# Drift, diffusion and charge along a saturated MOS channel

In a long n-channel MOS transistor, the electron quasi-Fermi potential $V$ rises from 0 at the source to 0.8 V at the drain. The figure uses it as a coordinate along the channel. The curves come from a classical charge-control model with constant mobility, for an idealized device at 300 K with its gate 2 V above flat band.

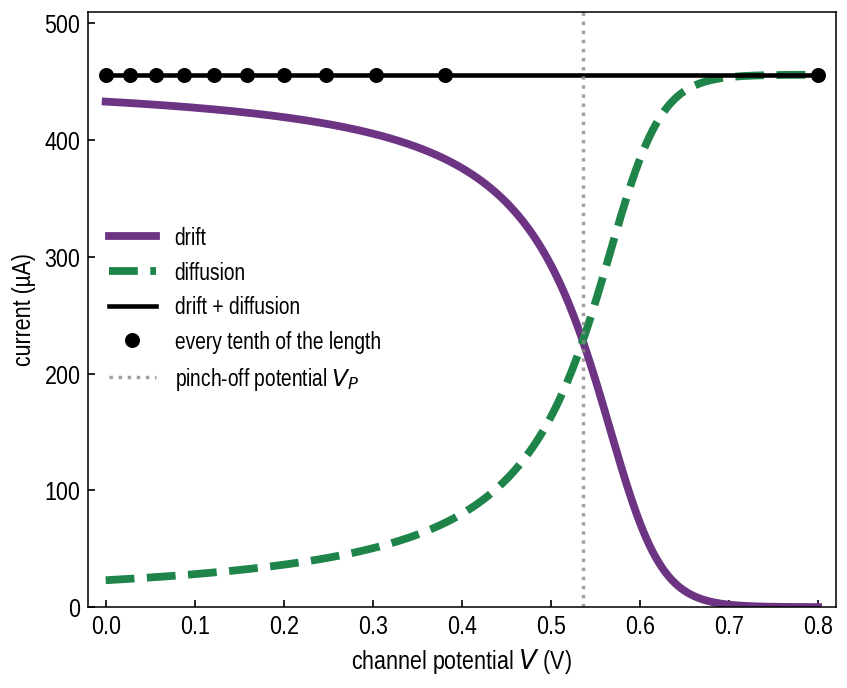

**1. The black line is flat because the current is the same everywhere. What, then, does the ratio of purple to green measure?**

The local electron charge. Let $Q$ be that charge per area divided by the oxide capacitance, $\psi$ the surface potential and $\phi=25.85$ mV the thermal voltage. Drift is proportional to $Q\,d\psi/dx$, diffusion to $-\phi\,dQ/dx$. At fixed gate voltage the charge falls almost linearly with surface potential, $dQ=-n\,d\psi$, with slope factor $n=1.164$. The gradients cancel in the ratio:

$$\frac{I_\text{drift}}{I_\text{diff}}=\frac{Q}{n\phi}\equiv q.$$

Any vertical cut through the two coloured curves is therefore a charge reading.

**2. How much charge is left at the dotted line?**

The coloured curves meet there, so $q=1$ and $Q=n\phi\approx30$ mV. Pinch-off in this sense marks a definite, nonzero charge, at which the two transport mechanisms share the current equally. The heights of the curves at the left edge give the source charge in the same unit.

**3. The dots divide the channel into ten equal lengths. The last interval takes up more of the voltage axis than the other nine together. Is that drop mainly electrostatic?**

No. Since $d\psi=-\phi\,dq$, the rise in surface potential over any stretch is $\phi$ times the loss of $q$. At the last dot before the drain, purple reads about 385 µA and green about 72 µA, so $q\approx5.3$. At the drain $q$ is practically zero. The surface potential thus rises by

$$25.85\ \text{mV}\times5.3\approx0.14\ \text{V},$$

while $V$ rises by about 0.42 V. The other 0.28 V, two thirds of the interval, reflects the logarithmic fall of the electron density.

The purple curve carries the same information locally: its height divided by that of the black line is $d\psi/dV$. Where purple has reached the axis, a further increase in $V$ hardly moves the surface potential. It only thins out the electrons, and the current stays saturated.

**4. On the voltage axis, diffusion dominates over a broad range. What fraction of the channel length is that?**

The dots are too coarse to show it, but the green curve contains the answer. The diffusion current is proportional to $-dq/dx$, and the total is $(1+q)$ times as large. A constant total therefore requires $(1+q)^2$ to fall linearly with position. Moreover, $1+q$ is simply black divided by green:

$$(1+q)^2=\left(\frac{I}{I_\text{diff}}\right)^2.$$

At the source this ratio is about $456/23\approx20$; at the crossing it is 2, and at the drain 1. The fraction of the length between crossing and drain is

$$\frac{2^2-1^2}{20^2-1^2}=\frac{3}{399}\approx0.0075.$$

Everything to the right of the dotted line happens in less than 1% of the channel.

**5. Would that thin region survive in a channel 1 µm long?**

Not as drawn. It would be about 8 nm long, and the model assumes that the lateral field changes slowly compared with the vertical one. The carrier velocity gives a separate test. The width here is ten times the length, so 10 µm, and the oxide capacitance is $0.01\ \text{F/m}^2$. At the crossing, the charge of question 2 must carry the full current at

$$v=\frac{456\times10^{-6}\ \text{A}}{10^{-5}\ \text{m}\times0.01\ \text{F/m}^2\times0.0301\ \text{V}}\approx1.5\times10^5\ \text{m/s},$$

above silicon's saturation velocity of about $10^5$ m/s. With ten times the length and the same width-to-length ratio, the velocity at the crossing is ten times lower. Closer to the drain, however, the charge keeps falling, and constant mobility eventually fails there too. The far right of the figure shows how the model completes the channel, not how electrons move at a real drain.